## The model and its natural scale

An electron of charge $-q$, with $q>0$, moves in the half-space $z>0$ behind an infinitely high wall at $z=0$. A uniform electric field of magnitude $F$ points along $+z$ and pushes the electron towards the wall. The potential energy is $V(z)=qFz$, and energies are counted from the band edge at $z=0$. The mass $m_z$ along $z$ is constant, and $z$ is a principal axis of the mass tensor, so the lateral motion separates and its energy is left out. The envelope function $\psi(z)$ obeys

$$-\frac{\hbar^2}{2m_z}\psi''+qFz\,\psi=E\psi,\qquad \psi(0)=0,\qquad \psi\to0\ \text{for}\ z\to\infty .$$

### Problem 1

Find a length $\ell$ and an energy $W$ that remove $\hbar$, $m_z$, $q$ and $F$ from the equation.

**Pause and predict.** If the field is made eight times as large, by what factor does each level rise?

**Solution.** Put $z=\ell x$. The equation becomes

$$-\frac{\hbar^2}{2m_z\ell^2}\frac{d^2\psi}{dx^2}+qF\ell\,x\,\psi=E\psi .$$

The two coefficients are equal when

$$\ell=\left(\frac{\hbar^2}{2m_zqF}\right)^{1/3},\qquad W=qF\ell=\left(\frac{\hbar^2q^2F^2}{2m_z}\right)^{1/3}.$$

Division by $W$ leaves

$$-\frac{d^2\psi}{dx^2}+x\psi=\lambda\psi,\qquad E=\lambda W .$$

The number $\lambda$ depends on neither field nor mass. Each level therefore scales as $F^{2/3}m_z^{-1/3}$, and an eightfold field raises it by the factor $8^{2/3}=4$.

## The exact level

### Problem 2

Find the exact ground energy $E_0$.

**Pause and predict.** The scaled equation has two independent solutions. Which of the two boundary conditions removes one of them, and which one fixes $\lambda$?

**Solution.** With $s=x-\lambda$ the scaled equation reads $d^2\psi/ds^2=s\psi$, which is Airy's equation. Its solutions are $\mathrm{Ai}(s)$ and $\mathrm{Bi}(s)$. Since $\mathrm{Bi}$ grows without limit for $s\to\infty$, the condition at infinity removes it, and

$$\psi_0\propto\mathrm{Ai}(x-\lambda).$$

The wall then requires $\mathrm{Ai}(-\lambda)=0$. Let $a$ be the smallest positive number with $\mathrm{Ai}(-a)=0$. Numerically, $a=$ 2.33811. The ground energy is

$$E_0=aW=\frac{a}{2^{1/3}}\left(\frac{\hbar^2q^2F^2}{m_z}\right)^{1/3}.$$

The prefactor $a/2^{1/3}$ is 1.8558.

## The trial function

### Problem 3

The Fang-Howard function is

$$\psi_b(z)=N z\,e^{-bz/2},\qquad b>0 .$$

Find $N$, the mean position and the mean kinetic energy.

**Pause and predict.** The parameter $b$ is an inverse length. Which powers of $b$ must appear in the mean position and in the kinetic energy?

**Solution.** Each integral follows from

$$\int_0^\infty z^n e^{-bz}\,dz=\frac{n!}{b^{n+1}} .$$

The norm is $N^2\cdot 2/b^3$, and setting it to 1 gives $N^2=b^3/2$. The mean position is

$$\langle z\rangle_b=\frac{b^3}{2}\cdot\frac{6}{b^4}=\frac{3}{b}.$$

For the kinetic energy, integrate by parts. The boundary terms vanish because $\psi_b$ is zero at the wall and at infinity:

$$\langle T\rangle_b=\frac{\hbar^2}{2m_z}\int_0^\infty(\psi_b')^2dz,\qquad \psi_b'=N\left(1-\frac{bz}{2}\right)e^{-bz/2}.$$

Squaring the bracket gives three terms:

$$\int_0^\infty(\psi_b')^2dz=\frac{b^3}{2}\left(\frac1b-\frac{b}{b^2}+\frac{b^2}{4}\cdot\frac{2}{b^3}\right)=\frac{b^2}{4}.$$

Hence

$$\langle T\rangle_b=\frac{\hbar^2b^2}{8m_z}.$$

The powers are $b^{-1}$ for the position and $b^2$ for the kinetic energy, as the dimensions require.

## The best parameter

### Problem 4

Minimise the mean energy with respect to $b$.

**Pause and predict.** A large $b$ squeezes the electron against the wall, and a small $b$ lets it spread up the potential slope. At the optimum, which is larger, the kinetic or the potential part?

**Solution.** The mean energy is

$$E(b)=\frac{\hbar^2b^2}{8m_z}+\frac{3qF}{b}.$$

Its second derivative, $\hbar^2/(4m_z)+6qF/b^3$, is positive for all $b>0$, so a stationary point is the unique minimum. Setting the first derivative to zero gives

$$\frac{\hbar^2b}{4m_z}=\frac{3qF}{b^2}\quad\Longrightarrow\quad b_*=\left(\frac{12m_zqF}{\hbar^2}\right)^{1/3}.$$

Multiply the stationarity condition by $b_*$. The potential part $3qF/b_*$ equals $\hbar^2b_*^2/(4m_z)$, which is twice the kinetic part. The total is three times the kinetic part:

$$E_{\rm FH}=\frac{3\hbar^2b_*^2}{8m_z}=\frac38\,12^{2/3}\left(\frac{\hbar^2q^2F^2}{m_z}\right)^{1/3}.$$

The prefactor is 1.9656.

## The relative error

### Problem 5

Compare $E_{\rm FH}$ with $E_0$.

**Pause and predict.** Before dividing, decide the sign of the error, and decide whether a heavier mass can reduce it.

**Solution.** The trial function is normalised, vanishes at the wall and has a finite mean energy. The variational principle then gives $E_{\rm FH}\ge E_0$, so the error cannot be negative.

Both energies contain the same factor $(\hbar^2q^2F^2/m_z)^{1/3}$, which cancels:

$$r=\frac{E_{\rm FH}}{E_0}=\frac{\frac38\,12^{2/3}\,2^{1/3}}{a}=\frac{3\cdot6^{2/3}}{4a}.$$

The last step uses $12^{2/3}2^{1/3}=2\cdot6^{2/3}$. The value is $r=$ 1.0592, so the Fang-Howard energy exceeds the Airy level by 5.92 percent. Neither $F$ nor $m_z$ appears in $r$. Within the stated model, the percentage is the same at every positive field and mass.

The difference in energy does depend on them:

$$E_{\rm FH}-E_0=(r-1)E_0\propto F^{2/3}m_z^{-1/3}.$$

A heavier mass reduces this difference and leaves the percentage unchanged.

## What the error does to the position

### Problem 6

(a) Find the relative error of the mean position. (b) Choose $b$ so that the mean position is exact, and find the energy that results.

**Pause and predict.** Does a correct mean position bring the energy closer to $E_0$, or move it further away?

**Solution.** (a) The Hellmann-Feynman theorem, applied to the exact bound state with $F$ as the parameter, gives $dE_0/dF=q\langle z\rangle_0$. Since $E_0\propto F^{2/3}$ at fixed mass,

$$\langle z\rangle_0=\frac{2E_0}{3qF}.$$

For the trial function, Problem 4 showed that the potential part $qF\langle z\rangle_{b_*}$ is two thirds of $E_{\rm FH}$. So

$$\langle z\rangle_{b_*}=\frac{2E_{\rm FH}}{3qF},\qquad \frac{\langle z\rangle_{b_*}}{\langle z\rangle_0}=r .$$

The trial function places the electron too far from the wall by the same percentage by which its energy is too high.

(b) The mean position is $3/b$, so the exact one requires $b'=rb_*$. The potential part then equals its exact value, $2E_0/3$. The kinetic part at $b_*$ was $E_{\rm FH}/3=rE_0/3$, and it grows as $b^2$:

$$\langle T\rangle_{b'}=r^2\cdot\frac{rE_0}{3}=\frac{r^3E_0}{3}.$$

The total is

$$E(b')=\frac{2+r^3}{3}\,E_0 .$$

This exceeds $E_0$ by 6.27 percent, which is more than before. The minimum property of $b_*$ requires this: any other $b$ gives a higher energy. The remaining error therefore belongs to the shape $z\,e^{-bz/2}$ and cannot be removed by adjusting its width.

Where does the shape of the trial function differ from the exact one? The plot shows the normalised probability density against $z/\ell$ for the Airy state and for the Fang-Howard function with $b_*$ and with $b'$; in these scaled units the curves hold for every positive field and mass. Both trial densities have a lower peak that lies closer to the wall, and both have a heavier tail far from it.

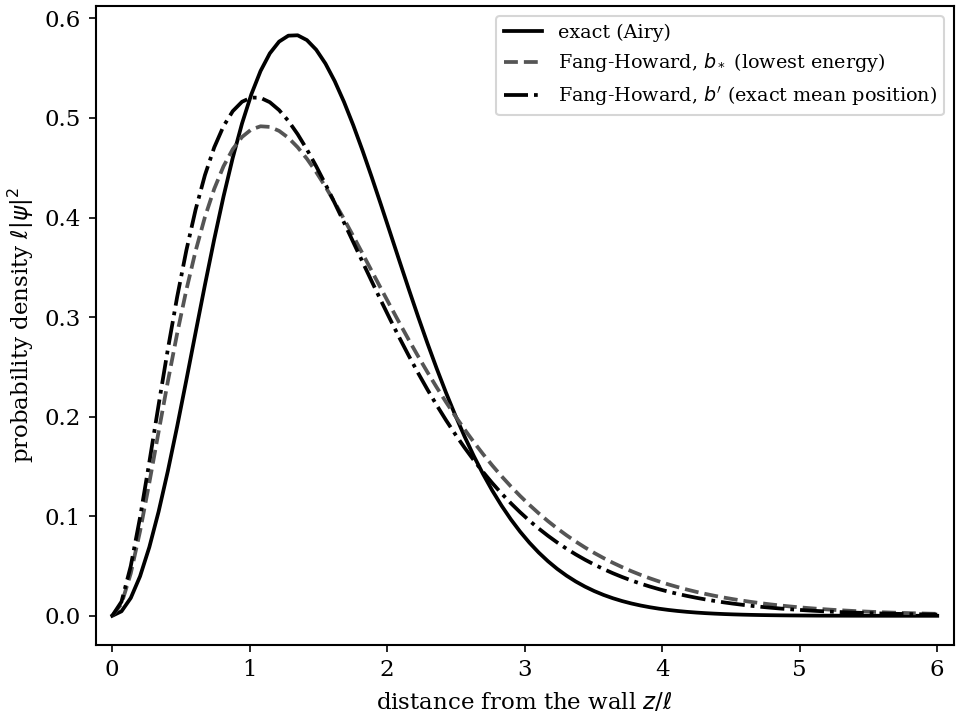

## A thick germanium (111) body

### Final problem

A model germanium body with a (111) surface carries a field of 3 × 10⁵ V/cm. Its rear surface is placed at infinity, which is the meaning of "thick" here. The surface orientation enters the model through $m_z$, for which an assumed value of 1.6 free-electron masses is used.

(a) Find both energies and both mean positions. (b) The layer holds an assumed sheet density of 10¹⁰ electrons per cm². Bound the change of the exact level caused by their own charge.

**Pause and predict.** Which of the results in (a) would change if the assumed mass were replaced by another one, and which would stay?

**Solution.** (a) The scales of Problem 1 are $\ell=$ 0.926 nm and $W=$ 27.8 meV. The best parameter is $b_*=$ 1.96 nm⁻¹. The formulas of Problems 2 to 6 give:

| Quantity | Fang-Howard | Airy |
|---|---|---|
| Ground energy (meV) | 68.8 | 64.9 |
| Mean distance from the wall (nm) | 1.53 | 1.44 |

The Fang-Howard energy is too high by 3.84 meV, and its mean position is too deep by 0.0854 nm. These values rest on the assumed mass and are the model's. With another mass, all the energies and lengths would change, while the relative error of 5.92 percent would stay.

(b) Let $F$ now denote the field just inside the wall, and treat the electrons' charge as a mean field in a body with no fixed charge. Image forces are left out. Let $P(z)$ be the fraction of the electrons between the wall and depth $z$. Gauss's law gives

$$F(z)=F-\Delta F\,P(z),\qquad \Delta F=\frac{qn_s}{\varepsilon_r\varepsilon_0},\qquad 0\le P(z)\le1 .$$

**Pause and predict.** The potential is no longer a straight line. Between which two straight lines does it lie?

Integrating $V'(z)=qF(z)$ from $V(0)=0$ gives

$$q(F-\Delta F)z\le V(z)\le qFz .$$

By the variational principle, a potential that is nowhere higher cannot have a higher ground energy. The two straight lines have the known Airy levels, which scale as the two-thirds power of the field. For $\Delta F<F$ the mean-field level $E$ therefore satisfies

$$\left(1-\frac{\Delta F}{F}\right)^{2/3}E_0\le E\le E_0 .$$

The static dielectric constant of germanium is 16.2 (compiled value, Ioffe Institute, 300 K). It gives $\Delta F=$ 1120 V/cm, so the electrons' own charge lowers the exact level by at most 0.248 percent. At the assumed density this bound is smaller than the 5.92 percent by which the Fang-Howard function overestimates the level in the uniform field.